CUBIC INTERPOLATION STEP FROM TWO ENERGIES AND TWO SLOPES

1. Premises and notation

Collect the nuclear coordinates in one vector R. Fix a reference geometry R_ref and a direction u, and move along the line R(a) = R_ref + a u. Write E(a) for the energy at R(a) and F = −∇E for the vector of forces. By the chain rule the slope along the line is

    p(a) = dE/da = −F·u.    (1)

One evaluation of energy and forces thus gives two numbers on the line, E and p.

P1. E(a) is continuously differentiable on an interval that contains all points used.

P2. Energies E₀, E₁ and slopes p₀, p₁ of this one function are known at two distinct points a₀, a₁. Either point may be the larger.

P3. The next trial point a_c is the minimiser of the polynomial c(a) of degree at most three that reproduces these four data.

"Minimiser" means strict local minimiser; a polynomial of degree three is unbounded below and has no global one. A prime denotes d/da. Define the signed interval and a reduced coordinate,

    h = a₁ − a₀,    t = (a − a₀)/h,    (2)

so that t = 0 at a₀ and t = 1 at a₁, for either sign of h. Define the chord slope s and the secant curvature K,

    s = (E₁ − E₀)/h,    K = (p₁ − p₀)/h.    (3)

Both are unchanged when the labels 0 and 1 are exchanged.

2. The interpolating cubic

Every polynomial of degree at most three with c(a₀) = E₀ and c′(a₀) = p₀ can be written

    c = E₀ + h (p₀t + Bt² + Ct³),    c′ = p₀ + 2Bt + 3Ct²,    (4)

where d/da = (1/h) d/dt was used. The conditions c(a₁) = E₁ and c′(a₁) = p₁ become

    B + C = s − p₀,
    2B + 3C = p₁ − p₀.

The determinant of this system is 1, so the interpolant exists and is unique. Subtract twice the first equation from the second to get C, then return to the first for B:

    C = p₀ + p₁ − 2s,    B = 3s − 2p₀ − p₁.

Introduce

    d₁ = p₀ + p₁ − 3s = p₀ + p₁ − 3(E₀ − E₁)/(a₀ − a₁),    (5)

    A = p₀ + p₁ + 2d₁,    b = p₀ + d₁.    (6)

Substitution of (5) shows that A = 3C and b = −B. The cubic and its slope q(t) = c′(a) are therefore

    c = E₀ + h (p₀t − bt² + At³/3),    (7)

    q(t) = At² − 2bt + p₀.    (8)

From (6),

    A − 2b = p₁ − p₀.    (9)

Regrouping (8) with (6) and (9) gives two further forms of the slope:

    q(t) = p₀(1 − t)² − 2d₁t(1 − t) + p₁t²
         = p₀(1 − t) + p₁t − At(1 − t).    (10)

In the second form the first two terms are the straight line through the two slopes. The energies enter through the single coefficient

    A = 6 [(p₀ + p₁)/2 − s].

Thus hA/6 is the trapezoid estimate of the integral of p from a₀ to a₁, minus the true value E₁ − E₀ of that integral. The term −At(1 − t) vanishes at both points and restores the correct integral.

3. Existence of a minimiser and choice of root

Multiply (8) by A and complete the square:

    A q(t) = (At − b)² − D,    D = b² − Ap₀.    (11)

Insert (6). The terms in p₀² and in p₀d₁ cancel:

    D = (p₀ + d₁)² − p₀(p₀ + p₁ + 2d₁) = d₁² − p₀p₁.    (12)

Differentiate (8) to get the curvature:

    c″ = (1/h) dq/dt = 2(At − b)/h.    (13)

Three cases exhaust the possibilities.

(i) A ≠ 0 and D > 0. By (11), q has two simple zeros, at which At − b = ±√D. By (13) the curvatures there are ±2√D/h. One zero is a minimiser and the other a maximiser.

(ii) A ≠ 0 and D ≤ 0. By (11), Aq ≥ 0 everywhere, with equality at one point at most. The slope does not change sign, c is strictly monotonic, and there is no minimiser.

(iii) A = 0. By (9) and (13) the curvature is the constant K. A minimiser exists if and only if K > 0. By (9) and (11), D = b² = (p₁ − p₀)²/4, which is then positive.

So a minimiser, when it exists, is unique and requires D > 0. Call its reduced coordinate t_c. Since q(t_c) = 0, equation (11) gives (At_c − b)² = D. Since the curvature there is positive, (13) says that At_c − b has the sign of h. Hence

    At_c − b = d₂,    d₂ = sign(h) √D = sign(a₁ − a₀) √(d₁² − p₀p₁).    (14)

The factor sign(h) selects the minimiser for either ordering of the points. In case (i) the opposite sign selects the maximiser. From (13) and (14) the curvature at the minimiser is

    κ = 2d₂/h = 2√D/|h|.    (15)

4. The step formula

Let the minimiser exist. Equation (14) is a first linear relation for t_c:

    A t_c = b + d₂.    (16)

Write q(t_c) = 0 as (At_c)t_c − 2bt_c + p₀ = 0 and replace At_c by (16). This gives a second linear relation:

    (b − d₂) t_c = p₀.    (17)

No division has been made, so both hold in case (iii) as well. Relation (16) does not determine t_c when A = 0, and (17) does not when b = d₂. Form the combination (16) minus twice (17):

    (A − 2b + 2d₂) t_c = b + d₂ − 2p₀.

Use (9) on the left and (6) on the right:

    N t_c = d₁ + d₂ − p₀,    N = p₁ − p₀ + 2d₂.    (18)

Subtract this from the identity N = N, to measure the step from a₁:

    N (1 − t_c) = p₁ + d₂ − d₁.

By (2), a_c = a₀ + ht_c = a₁ − h(1 − t_c). For N ≠ 0 the result is

    a_c = a₁ − (a₁ − a₀) (p₁ + d₂ − d₁)/(p₁ − p₀ + 2d₂),    (19)

with d₁ from (5) and d₂ from (14).

The energy predicted at a_c follows from (7). The condition q(t_c) = 0 gives At_c³ = 2bt_c² − p₀t_c, so the bracket in (7) equals t_c(2p₀ − bt_c)/3. By (17), bt_c = p₀ + d₂t_c. Therefore

    c(a_c) = E₀ + h t_c (p₀ − d₂t_c)/3.    (20)

Two invariances follow. The interpolant is unique, so exchanging the labels 0 and 1 leaves its minimiser unchanged. Replacing E by μE + constant with μ > 0 multiplies p₀, p₁, d₁ and d₂ by μ, so (19) is independent of the zero and the unit of energy.

5. The denominator

Let D > 0, and let κ be the positive number defined by (15). From (3), (15) and (18),

    N = h (K + κ).    (21)

Hence K ≥ 0 is sufficient for N ≠ 0. To find the zeros of N, use (12) and (6):

    4D − (p₁ − p₀)² = 4d₁² − (p₀ + p₁)² = A (2d₁ − p₀ − p₁).    (22)

If N = 0, then 2d₂ = p₀ − p₁, so the left side of (22) vanishes; also K = −κ < 0. One of the two factors on the right must then vanish.

If A = 0, the interpolant is a concave parabola. It has no minimiser.

If A ≠ 0, then d₁ = (p₀ + p₁)/2, and a minimiser exists by case (i). With d₂ = (p₀ − p₁)/2 the numerator p₁ + d₂ − d₁ vanishes too, and (19) reads 0/0. Relation (16) still applies. Here A = 2(p₀ + p₁) and b + d₂ = 2p₀, so t_c = p₀/(p₀ + p₁).

Conversely, suppose D > 0 and N ≠ 0. For A ≠ 0 a minimiser exists by case (i). For A = 0, case (iii) gives √D = |p₁ − p₀|/2, so K ≠ 0 and κ = |K|; then (21) with N ≠ 0 forces K > 0, and a minimiser exists again. The two conditions D > 0 and N ≠ 0 therefore guarantee both that the minimiser exists and that (19) gives it.

6. Quadratic data: the secant step

The four data fit a polynomial of degree at most two if and only if A = 0, that is, s = (p₀ + p₁)/2. Then (5) and (12) give

    d₁ = −(p₀ + p₁)/2,    D = (p₁ − p₀)²/4.

Let the parabola be convex, K > 0. Then p₁ − p₀ has the sign of h, and

    d₂ = sign(h) |p₁ − p₀|/2 = (p₁ − p₀)/2.

The numerator and denominator of (19) become

    p₁ + d₂ − d₁ = p₁ + (p₁ − p₀)/2 + (p₀ + p₁)/2 = 2p₁,
    N = 2(p₁ − p₀).

So (19) reduces to the secant step

    a_s = a₁ − p₁ (a₁ − a₀)/(p₁ − p₀) = a₁ − p₁/K.    (23)

The condition K > 0 is needed. For quadratic data with K < 0, N vanishes and (23) is the maximiser of the parabola.

For general data with K ≠ 0, take (23) as the definition of a_s. It is the zero of the straight line through the two slopes, and it makes no use of the energies.

7. Bracketing data

Suppose that the energy falls on leaving a₀ towards a₁, that is, p₀h < 0. Suppose also that at least one of the following holds:

(a) p₁h > 0, so the energy is rising on arrival at a₁;

(b) E₁ ≥ E₀.

Claim: D > 0, N ≠ 0, and a_c lies strictly between a₀ and a₁.

Position. The continuous function c attains a least value on the closed interval between the points. This is not at a₀, because c falls below E₀ just inside the interval. Under (a) it is not at a₁, because c is below E₁ just inside that end. Under (b) it is not at a₁, because c takes values below E₀ ≤ E₁. The least value is thus attained in the interior. Since p₀ ≠ 0, c is not constant, its stationary points are isolated, and this point is a strict minimiser. By Section 3, D > 0 and 0 < t_c < 1.

Denominator. Under (a), K = (p₁h − p₀h)/h² > 0, and N ≠ 0 by (21). If (a) fails, then p₁h ≤ 0, and (b) gives sh = E₁ − E₀ ≥ 0. From (5),

    h d₁ = h(p₀ + p₁) − 3sh ≤ h(p₀ + p₁) < 0.

So |d₁| ≥ |p₀ + p₁| > 0. By (22), 4D > (p₁ − p₀)², which means |2d₂| > |p₁ − p₀|. Hence N ≠ 0, and the claim is proved.

The argument for an interior least value used nothing but continuity and the four data. It applies to E as well, so the same interval contains a local minimum of the true energy.

8. Error of one step

Add a premise.

P4. E has five continuous derivatives near a point a* with E′(a*) = 0 and k = E″(a*) > 0.

Write k₃ and k₄ for the third and fourth derivatives of E at a*. Define the errors ε₀ = a₀ − a*, ε₁ = a₁ − a*, ε_c = a_c − a* and ε_s = a_s − a*. Let λ = max(|ε₀|, |ε₁|), and let J be the interval |a − a*| ≤ λ. The symbol O(x) denotes a quantity bounded by a constant times x for all sufficiently small λ, with a constant independent of a₀ and a₁. No bracketing is assumed.

Step 1: the remainder. Newton's interpolation formula with the double nodes a₀ and a₁ gives

    r(a) = E(a) − c(a) = g(a) w(a)²,    w(a) = (a − a₀)(a − a₁).    (24)

Here g(a) is the fourth divided difference of E on the nodes a₀, a₀, a₁, a₁, a. Its derivative g′(a) is the fifth divided difference with the node a repeated. By the mean value theorem for divided differences, one of order n equals the nth derivative at some point in the span of the nodes, divided by n!. On J, therefore, g = k₄/24 + O(λ), and g′ is bounded.

Step 2: the slope of the cubic at a*. Differentiate (24):

    r′ = 2g w w′ + g′w².

At a* we have w = ε₀ε₁ and w′ = −(ε₀ + ε₁). Also E′(a*) = 0, so c′(a*) = −r′(a*). Thus

    c′(a*) = (k₄/12) ε₀ε₁(ε₀ + ε₁) + O(|ε₀ε₁|λ²).    (25)

Step 3: the curvature of the cubic. The remainder vanishes at a₀ and a₁, so by Rolle's theorem r′ has a zero strictly between them. It also vanishes at a₀ and a₁, which makes three zeros in J. Then r″ has two zeros in J and r‴ has one. The fourth derivative of r equals that of E and is bounded. Integrating from these zeros gives r‴ = O(λ) and then r″ = O(λ²). Hence

    c″ = E″ − r″ = k + O(λ) on J.

For small λ, c″ ≥ k/2 throughout J. The number K is the mean of c″ between a₀ and a₁, so K > 0.

Step 4: the zero of the slope. By (25), c′(a*) = O(λ³), and c′ increases across J at a rate of at least k/2. For small λ it therefore has a zero in J. The curvature there is positive, so this zero is the minimiser a_c. Consequently D > 0 and, since K > 0, N ≠ 0: formula (19) applies. The mean value theorem gives

    0 = c′(a_c) = c′(a*) + c″(ζ) ε_c

for some ζ in J. Insert (25) and c″(ζ) = k + O(λ):

    ε_c = −[k₄/(12k)] ε₀ε₁(ε₀ + ε₁) + O(|ε₀ε₁|λ²).    (26)

The third derivative k₃ is absent from the leading term, because the interpolant reproduces any cubic part of E.

Step 5: the secant step for comparison. Let ℓ(a) be the straight line through (a₀, p₀) and (a₁, p₁). The remainder of linear interpolation is p(a) − ℓ(a) = E‴(ξ) w(a)/2, with ξ in J when a is in J. At a* this gives ℓ(a*) = −E‴(ξ) ε₀ε₁/2. The line has gradient K = k + O(λ) and vanishes at a_s, so 0 = ℓ(a*) + Kε_s. Therefore

    ε_s = [k₃/(2k)] ε₀ε₁ + O(|ε₀ε₁|λ).    (27)

From the same two evaluations, the secant step has an error O(λ²) and the cubic step an error O(λ³).

9. Repeated steps

Keep P4. Generate aₙ₊₁ from the two latest points aₙ₋₁ and aₙ by (19), and put εₙ = aₙ − a*. Stop if a slope vanishes. Successive points are then distinct, since aₙ₊₁ = aₙ would imply p(aₙ) = c′(aₙ) = 0.

By (26) there are positive constants M and λ₀ such that

    |εₙ₊₁| ≤ M |εₙ| |εₙ₋₁| max(|εₙ|, |εₙ₋₁|)

whenever both points lie within λ₀ of a*. Put zₙ = √M |εₙ|. The inequality becomes

    zₙ₊₁ ≤ zₙ zₙ₋₁ max(zₙ, zₙ₋₁).

Choose a positive ρ < 1 with ρ ≤ λ₀√M, and start with z₀ ≤ ρ and z₁ ≤ ρ. Suppose that zₙ₋₁ ≤ ρ^(mₙ₋₁) and zₙ ≤ ρ^(mₙ), with mₙ ≥ mₙ₋₁ ≥ 1. The maximum is then at most ρ^(mₙ₋₁). By induction every point stays within λ₀ of a*, and zₙ ≤ ρ^(mₙ) with

    mₙ₊₁ = mₙ + 2mₙ₋₁,    m₀ = m₁ = 1.

The characteristic equation x² = x + 2 has the roots 2 and −1. Fitting the starting values gives

    mₙ = [2ⁿ⁺¹ + (−1)ⁿ]/3.    (28)

The exponent of the error bound grows as 2ⁿ. In this sense the iteration converges with order at least 2, at the cost of one new evaluation of energy and forces per step.

For repeated secant steps, (27) gives |εₙ₊₁| ≤ M_s |εₙ| |εₙ₋₁| with some constant M_s. The same induction with zₙ = M_s|εₙ| yields mₙ₊₁ = mₙ + mₙ₋₁. The characteristic equation is x² = x + 1, and the corresponding order is at least (1 + √5)/2.

10. Sensitivity to errors in the data

Hold a₀ and a₁ fixed and perturb the data by δp₀, δp₁ and δ(E₁ − E₀). Insert (5) into the first form of (10):

    q(t) = (1 − t)(1 − 3t) p₀ + t(3t − 2) p₁ + 6t(1 − t) s.

This is linear in the data, so its change δq at fixed t can be read off. At the minimiser dq/dt = hκ ≠ 0. By the implicit function theorem the zero moves smoothly with the data, and to first order δq + hκ δt_c = 0. With δa_c = h δt_c,

    δa_c = −(1/κ) [(1 − t_c)(1 − 3t_c) δp₀ + t_c(3t_c − 2) δp₁ + 6t_c(1 − t_c) δ(E₁ − E₀)/h].    (29)

For 0 ≤ t_c ≤ 1 the two slope weights lie between −1/3 and 1, and 6t_c(1 − t_c) lies between 0 and 3/2. To first order, then,

    |δa_c| ≤ (1/κ) [|δp₀| + |δp₁| + 3|δ(E₁ − E₀)|/(2|h|)].

An error common to both energies has no effect. At fixed t_c and κ, an error in their difference is amplified in proportion to 1/|h|, while the effect of slope errors does not depend on h. The secant step (23) contains no energies and is unaffected by errors in them.

Range of validity. Formula (19) rests on P1–P3 with D > 0 and N ≠ 0; the bracketing conditions of Section 7 ensure both inequalities. The error laws (26) and (27) and the orders of Section 9 need in addition P4 and starting points close enough to a*. Equation (29) is of first order in the data errors.

11. Illustration: a model of the N₂ bond stretch

Place the two nuclei at −ae/2 and +ae/2, with e a unit vector along the bond. The line coordinate a is then the bond length. Model the energy by the Morse function

    E(a) = W(1 − y)²,    p(a) = 2Wβ y(1 − y),    y = exp[−β(a − a*)].    (30)

The assumed round parameters are the well depth W = 10 eV, the range parameter β = 2.7 Å⁻¹ and the equilibrium length a* = 1.1 Å. All numbers below belong to this model and are not measured properties of N₂.

Since E = W(1 − 2y + y²), the nth derivative at a* is W(−β)ⁿ(2ⁿ − 2) for n ≥ 1. So P4 holds, with

    k = 2Wβ² = 145.8 eV/Å²,    k₃ = −6Wβ³,    k₄ = 14Wβ⁴.

The leading terms of (26) and (27) become

    ε_c ≈ −(7β²/12) ε₀ε₁(ε₀ + ε₁),    ε_s ≈ −(3β/2) ε₀ε₁.    (31)

Data. Take a stretched bond as the first point and a compressed bond as the second:

    a₀ = 1.15 Å:  E₀ = 0.159477 eV,  p₀ = 5.95817 eV/Å
    a₁ = 1.08 Å:  E₁ = 0.030785 eV,  p₁ = -3.16241 eV/Å

Here h = -0.07 Å is negative, p₀h < 0 and p₁h > 0. The data bracket a minimum by condition (a) of Section 7, so (19) applies.

The step. From (3), (5), (12), (14) and (18):

    s = 1.83845 eV/Å
    d₁ = -2.71958 eV/Å
    D = 26.2383 eV²/Å²
    d₂ = -5.12233 eV/Å
    p₁ + d₂ − d₁ = -5.56516 eV/Å
    N = -19.36524 eV/Å

Then t_c = 0.71262, and (19) gives

    a_c = 1.100117 Å.

The secant step (23) from the same two points gives a_s = 1.104271 Å.

By (15) the cubic has the curvature κ = 146.4 eV/Å² at a_c, to be compared with k above. By (20) it predicts the energy −0.291 meV there, while the minimum of the model lies at zero. If the factor sign(h) were omitted from d₂, formula (19) would return 1.371 Å, the maximiser of the cubic, outside the bracket.

Errors. The actual errors and the leading terms (31) are

    cubic:  ε_c = 1.17 × 10⁻⁴ Å,  leading term 1.28 × 10⁻⁴ Å
    secant:  ε_s = 0.00427 Å,  leading term 0.00405 Å

The cubic step lands closer to a* by a factor of 36.7. The ratio of its actual error to its leading term is 0.913. With both starting errors divided by 100, this ratio becomes 0.9991, closer to 1 as (26) requires.

The factor that divides both starting errors, ε₀ = 0.05 Å and ε₁ = -0.02 Å, runs from 1 to 100 in the figure, which shows |ε_c| and |ε_s| with their leading terms (31) at fixed W, β and a*. On the logarithmic axes the errors follow nearly straight lines, of slope −3 for the cubic step and −2 for the secant step. The advantage of the cubic step therefore grows roughly in proportion to this factor.

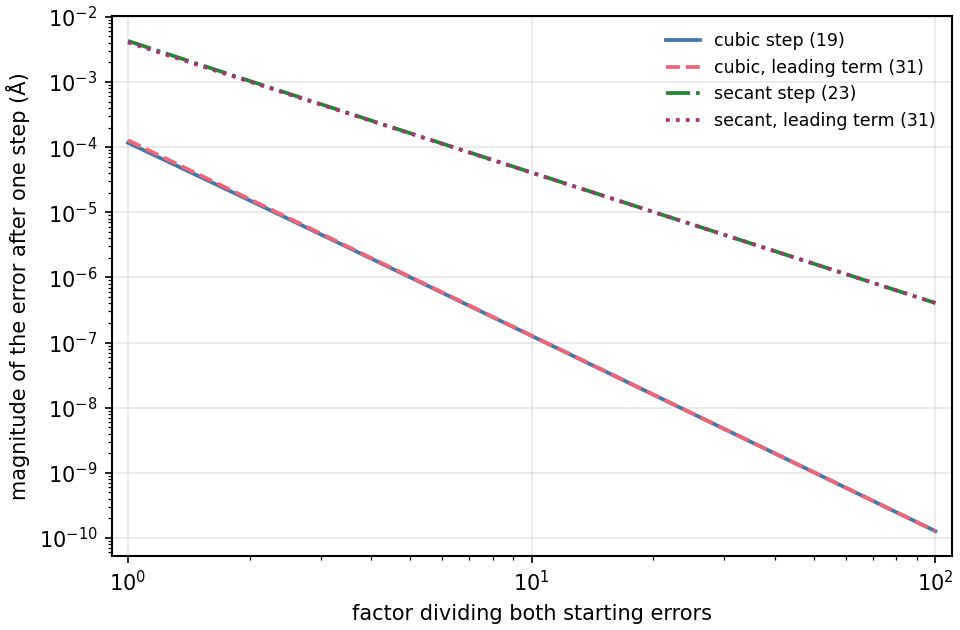

Second step. Let each method continue from a₁ and its own new point. The cubic step then leaves an error of −2.07 × 10⁻⁷ Å and the secant step an error of 3.35 × 10⁻⁴ Å. Each has used three evaluations of energy and forces.

Data error. Return to the first step and raise E₁ − E₀ by 1 meV at fixed slopes. Equation (29) predicts a shift of a_c by 1.20 × 10⁻⁴ Å; repeating (19) with the altered data gives 1.20 × 10⁻⁴ Å. By (29), an error of magnitude 0.97 meV in the energy difference moves a_c as far as the interpolation error |ε_c| of this step.